\section{Limits and scaling of nucleation-limited SET voltages}

\subsection{Model and dimensionless groups}

Consider an Ag/AgI/Pt cell at temperature $T$ whose Ag electrode is ramped as $V=st$, with $s>0$, starting without a nucleus at $t=0$. The premises are: (i) the whole voltage acts as the overpotential for reducing Ag$^+$ at the Pt electrode; (ii) stable nuclei appear as Poisson events at a rate set by the instantaneous voltage; (iii) the critical nucleus has $n$ atoms at all $V\ge0$; (iv) the first stable nucleus sets the cell without delay.

Critical clusters are taken to be in equilibrium with the ions, so their population is proportional to $\exp(nqV/k_BT)$, where $q$ is the elementary charge. One further atom makes a cluster stable. It attaches at a rate proportional to $\exp(\alpha qV/k_BT)$, with an assumed transfer coefficient $0<\alpha<1$. The nucleation rate is the product
\begin{equation}
k(V)=k_0e^{V/V_0},\qquad V_0=\frac{k_BT}{(n+\alpha)q},
\label{eq:rate}
\end{equation}
with an assumed zero-voltage rate $k_0$.

The four quantities $V$, $V_0$, $k_0$ and $s$ involve two dimensions, voltage and time, and therefore form two independent groups:
\begin{equation}
x=\frac{V}{V_0},\qquad \epsilon=\frac{s_*}{s},\qquad s_*=k_0V_0 .
\end{equation}
The mode $V_m$, mean $\langle V\rangle$ and standard deviation $\sigma$ of the SET voltage are each $V_0$ times a function of $\epsilon$. A ramp is called fast for $\epsilon\ll1$ and slow for $\epsilon\gg1$. We write $L=\ln(1/\epsilon)$.

\subsection{Distribution at any ramp rate}

The unswitched probability obeys $dS/dt=-kS$ with $S(0)=1$. Substituting $dt=dV/s$ and integrating gives
\begin{equation}
S=\exp\left[-\frac{k_0V_0}{s}\left(e^{V/V_0}-1\right)\right]=e^{-\epsilon(e^x-1)} .
\label{eq:S}
\end{equation}
The density $p=-dS/dx=\epsilon e^xS$ has $d\ln p/dx=1-\epsilon e^x$, which decreases with $x$. Its maximum on $x\ge0$ therefore lies at
\begin{equation}
V_m=\begin{cases}V_0\ln\dfrac{s}{k_0V_0}, & s>s_*,\\[1ex] 0, & s\le s_*.\end{cases}
\label{eq:mode}
\end{equation}
Integration by parts gives the moments
\begin{equation}
\langle x\rangle=\int_0^\infty S\,dx=e^\epsilon E_1(\epsilon),\qquad
\langle x^2\rangle=2\int_0^\infty xS\,dx ,
\label{eq:moments}
\end{equation}
where $E_1$ is the exponential integral, and $\sigma^2=V_0^2(\langle x^2\rangle-\langle x\rangle^2)$.

By Eq.~\eqref{eq:S}, the variable $u=\epsilon(e^x-1)$ has the density $e^{-u}$. Averaging over it with $x=\ln(1+u/\epsilon)$ yields the generating function
\begin{equation}
\langle e^{\lambda x}\rangle=e^\epsilon\epsilon^{-\lambda}\,\Gamma(1+\lambda,\epsilon),
\label{eq:mgf}
\end{equation}
with $\Gamma(a,\epsilon)$ the upper incomplete gamma function.

\subsection{Fast ramps}

In the shifted variable $y=x-L$, Eq.~\eqref{eq:S} reads $S=e^\epsilon\exp(-e^y)$ for $y\ge-L$. This is the Gumbel law for minima, $G=\exp(-e^y)$, conditioned on $V\ge0$. The difference $S-G$ is largest at $V=0$, where it equals $1-e^{-\epsilon}<\epsilon$.

For $\lambda>-1$, subtracting the integral between $0$ and $\epsilon$ from the complete gamma function turns Eq.~\eqref{eq:mgf} into
\begin{equation}
\langle e^{\lambda x}\rangle=e^\epsilon\left[e^{\lambda L}\Gamma(1+\lambda)-\frac{\epsilon}{1+\lambda}+O(\epsilon^2)\right].
\end{equation}
Now $\ln\Gamma(1+\lambda)=-\gamma\lambda+\pi^2\lambda^2/12+O(\lambda^3)$, where $\gamma$ is Euler's constant. With $\ell=L-\gamma$, differentiation at $\lambda=0$ gives $\langle x\rangle=e^\epsilon[\ell+\epsilon+O(\epsilon^2)]$ and $\langle x^2\rangle=e^\epsilon[\ell^2+\pi^2/6-2\epsilon+O(\epsilon^2)]$. Hence
\begin{align}
\langle V\rangle&=V_0\left[\ell+\epsilon(\ell+1)+O(\epsilon^2L)\right],\\
\sigma&=\sigma_\infty\left\{1-\frac{3\epsilon}{\pi^2}\left[(\ell+1)^2+1-\frac{\pi^2}{6}\right]+O(\epsilon^2L^4)\right\},
\label{eq:fast}
\end{align}
where
\begin{equation}
\sigma_\infty=\frac{\pi V_0}{\sqrt6}
\end{equation}
is independent of $s$ and $k_0$. As $\epsilon\to0$ the distribution shifts rigidly by $V_0\ln10$ per decade of ramp rate, and its mean lies $\gamma V_0$ below its mode. The ratio of the width to the slope $dV_m/d\ln s$ tends to $\pi/\sqrt6$, which contains no cell parameter.

\subsection{Slow ramps and the crossover}

For $\epsilon\gg1$, expand $\ln(1+u/\epsilon)$ and its square in $u/\epsilon$. For $u\ge0$ each remainder is bounded by a constant times the first omitted power, so the expansions can be averaged term by term with $\langle u^j\rangle=j!$. This gives $\langle x\rangle=\epsilon^{-1}-\epsilon^{-2}+O(\epsilon^{-3})$ and $\langle x^2\rangle=2\epsilon^{-2}-6\epsilon^{-3}+O(\epsilon^{-4})$, so that
\begin{equation}
\langle V\rangle=\frac{s}{k_0}\left[1-\frac1\epsilon+O(\epsilon^{-2})\right],\qquad
\sigma=\frac{s}{k_0}\left[1-\frac2\epsilon+O(\epsilon^{-2})\right].
\end{equation}
The limiting law is the exponential $S=\exp(-k_0V/s)$, from which $V_0$ has dropped out.

The mode leaves zero at $s=s_*$, and the two asymptotes of the width, $s/k_0$ and $\sigma_\infty$, cross at $s=\pi s_*/\sqrt6$. The squared logarithm in Eq.~\eqref{eq:fast} delays the approach to the plateau: on the fast side, the first-order correction falls to 1\% at $L=7.56$, that is, at $s=1900\,s_*$.

\subsection{Area, nucleus size and temperature}

For independent, equivalent sites on an electrode of area $A$, $k_0=j_0A$ with a constant rate density $j_0$. Multiplying $A$ by a factor is then equivalent to dividing $s$ by it, and the crossover area is $A_*=s/(j_0V_0)$. For $A\ll A_*$ the width tends to $\sigma_\infty$ and the mode is $V_0\ln(A_*/A)$. For $A\gg A_*$ both mean and width approach $s/(j_0A)$.

At fixed $k_0$, $s$ and $T$, both $V_0$ and $\epsilon$ scale as $1/(n+\alpha)$. Nuclei with $n+\alpha\gg k_0k_BT/(qs)$ therefore lie in the fast regime, with a width inversely proportional to $n+\alpha$.

For the temperature dependence, assume $k_0=\nu\exp(-U/k_BT)$ with constant $\nu$ and barrier $U>0$. Then $\epsilon$ increases with $T$, so cooling leads into the fast regime, where $\sigma_\infty\propto T$. For $\epsilon<1$, Eq.~\eqref{eq:mode} gives
\begin{equation}
\frac{dV_m}{dT}=\frac{V_0}{T}\left(L-1-\frac{U}{k_BT}\right).
\end{equation}
With $w=U/k_BT$, the condition $\epsilon=1$ becomes $we^w=\nu U/[(n+\alpha)qs]$. The mode thus reaches zero at
\begin{equation}
T_*=\frac{U}{k_B\,W\!\left(\nu U/[(n+\alpha)qs]\right)},
\end{equation}
where $W$ is the principal branch of the Lambert function.

\subsection{Crossover to growth control}

Replace premise (iv) by a growth stage. After nucleation at $V_n$, the filament covers the gap at the fractional rate $g_0e^{V/V_g}$, with an assumed constant $g_0$ and $V_g=k_BT/(\alpha q)$. Define $r=V_0/V_g=\alpha/(n+\alpha)$, which is below $1/2$ for $n\ge1$. The cell sets when $\int_{V_n}^{V_{\rm SET}}g_0e^{V/V_g}\,dV/s=1$. With $y=V_n/V_0-L$, this gives
\begin{equation}
V_{\rm SET}=V_n+V_g\ln\left(1+\delta e^{-ry}\right),
\label{eq:growth}
\end{equation}
where the new group is
\begin{equation}
\delta=\frac{s\,\epsilon^r}{g_0V_g}=\left(\frac{s}{s_g}\right)^{1-r},\qquad
s_g=g_0V_g\left(\frac{g_0V_g}{s_*}\right)^{r/(1-r)} .
\end{equation}
Take $\epsilon\to0$ at fixed $\delta$, so that $\langle e^{\lambda y}\rangle=\Gamma(1+\lambda)$.

For $\delta\ll1$, growth adds $V_g\delta e^{-ry}$ to $V_n$ at first order. The covariance of $y$ and $e^{-ry}$ is $\Gamma(1-r)[\psi(1-r)+\gamma]$, with $\psi$ the digamma function. Therefore
\begin{equation}
\sigma=\sigma_\infty\left[1-C\delta+O(\delta^2)\right],\qquad
C=-\frac{6\,\Gamma(1-r)[\psi(1-r)+\gamma]}{\pi^2r}.
\label{eq:narrow}
\end{equation}
Since $\psi$ increases and $\psi(1)=-\gamma$, $C$ is positive and growth narrows the distribution.

For $\delta\gg1$, Eq.~\eqref{eq:growth} expands as $V_{\rm SET}=V_g[\ln(s/g_0V_g)+e^{ry}/\delta+O(\delta^{-2})]$, so to leading order
\begin{equation}
\sigma=\frac{V_g}{\delta}\sqrt{\Gamma(1+2r)-\Gamma(1+r)^2}\;\propto\;s^{-(1-r)} .
\end{equation}
Across $s_g$ the slope of the mean against $\ln s$ rises from $V_0$ to $V_g$. The Gumbel regime is thus the window $s_*\ll s\ll s_g$.

\subsection{Numbers for a two-atom nucleus}

Take $n=2$ and $T=300$~K, with the assumed values $\alpha=0.5$, $k_0=0.001$~s$^{-1}$, $U=0.6$~eV and $g_0=1000$~s$^{-1}$. The results are those of this model cell. They are $V_0=10.3$~mV, $s_*=0.0103$~mV/s and $\sigma_\infty=13.3$~mV, and without growth delay the mode shifts by $23.8$~mV per decade above $s_*$. Table~\ref{tab:ramp} follows the passage from the exponential to the Gumbel law.

\begin{table}[ht]
\centering
\caption{SET statistics of the model cell without growth delay, from Eqs.~\eqref{eq:mode} and \eqref{eq:moments}.}
\label{tab:ramp}
\begin{tabular}{rrrrr}
\hline
$s$ (mV/s) & $L$ & $V_m$ (mV) & $\langle V\rangle$ (mV) & $\sigma$ (mV)\\
\hline
$0.001$ & $-2.34$ & $0$ & $0.92$ & $0.85$\\
$0.01$ & $-0.03$ & $0$ & $6.03$ & $4.27$\\
$0.1$ & $2.27$ & $23.46$ & $20.56$ & $9.36$\\
$1$ & $4.57$ & $47.27$ & $41.84$ & $12.19$\\
$100$ & $9.18$ & $94.90$ & $88.94$ & $13.22$\\
$1000$ & $11.48$ & $118.71$ & $112.74$ & $13.26$\\
\hline
\end{tabular}
\end{table}

At $s=1$~mV/s the temperature coefficient of the mode is $-0.677$~mV/K, and $T_*=369$~K. The growth stage has $V_g=51.7$~mV, $r=0.20$, $C=1.37$ and $s_g=2400$~V/s. The first-order corrections to the width in Eqs.~\eqref{eq:fast} and \eqref{eq:narrow} each stay below 1\% for ramp rates between $0.020$ and $5.2$~V/s, a plateau of $2.4$ decades.

Over which ramp rates does the width of the SET voltage stay at its Gumbel value? The plot shows $\sigma$ against $s$ for the model cell with $n=2$ at $T=300$~K, both without growth delay, from Eq.~\eqref{eq:moments}, and with it, from Eq.~\eqref{eq:growth} averaged over the full distribution of $V_n$. The width rises as $s/k_0$ on slow ramps and levels off at $\sigma_\infty=13.3$~mV well above $s_*$, but growth ends this plateau before $s_g$ is reached and makes the width fall as $s^{-(1-r)}$ for $s\gg s_g$.

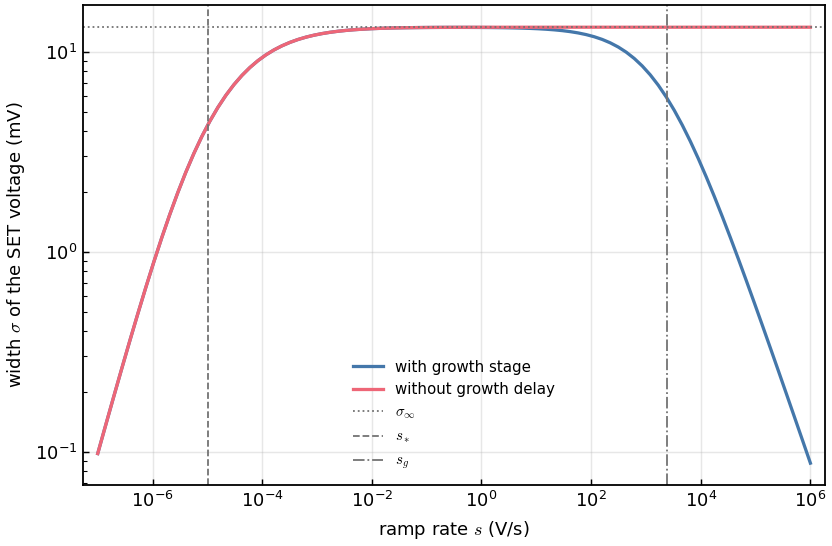

